# Level energy and hyperfine splitting

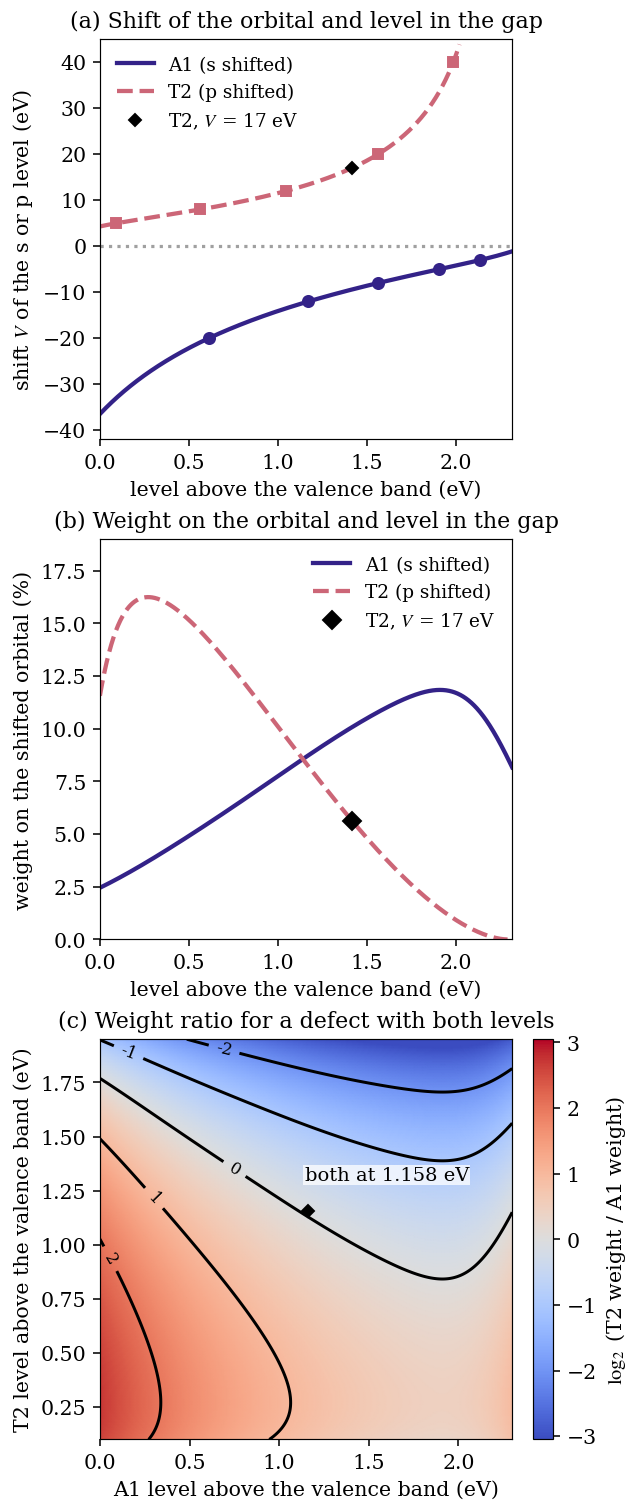

Two experiments look at an impurity in a semiconductor. Optical absorption can tell us where its level lies in the gap. Spin resonance, if the level holds one unpaired electron, shows a hyperfine splitting from the impurity's nucleus. For an A1 state, divide that splitting by the one a whole electron in the same atom's s orbital would give: the ratio is the share of the electron sitting there. One experiment gives an energy, the other a probability. The top two panels connect them.

This is a tight-binding model: an impurity replaces an anion, and all it does is shift the s or the p levels there by $V$. The atoms stay in place.

Start in panel (a), on the blue curve, with the circles at $V=-12$ and $-8$ eV. Going from one to the other raises the s orbital by 4 eV. Now read along the horizontal axis: the gap level rises by only about 0.4 eV. So

$$\frac{\Delta E}{\Delta V}\approx\frac{0.4}{4}=0.10.$$

Go down to panel (b), halfway between those two energies, and read the blue curve. There is your ten percent again, now as a weight.

The reason is short. Raise one orbital slightly, and the electron's energy rises only in proportion to the time it spends there:

$$\frac{dE}{dV}=\text{weight on that orbital}.$$

Since $V$ is drawn upwards in (a), a flat stretch means a large weight. Find the top of the blue hump in (b), then go straight up to (a). Which circle do you meet? Near that shift, the hyperfine ratio is largest, and the level energy also responds most to a small change in $V$.

Now follow the dashed curve, where the p levels are pushed up. From 20 to 40 eV the level moves about 0.4 eV again, but this time for 20 eV of shift: two percent. The stronger the push here, the less of the electron remains on the orbital being pushed. Most of it lives on other orbitals, and further pushing hardly moves it.

Time and hardware: a run of the calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
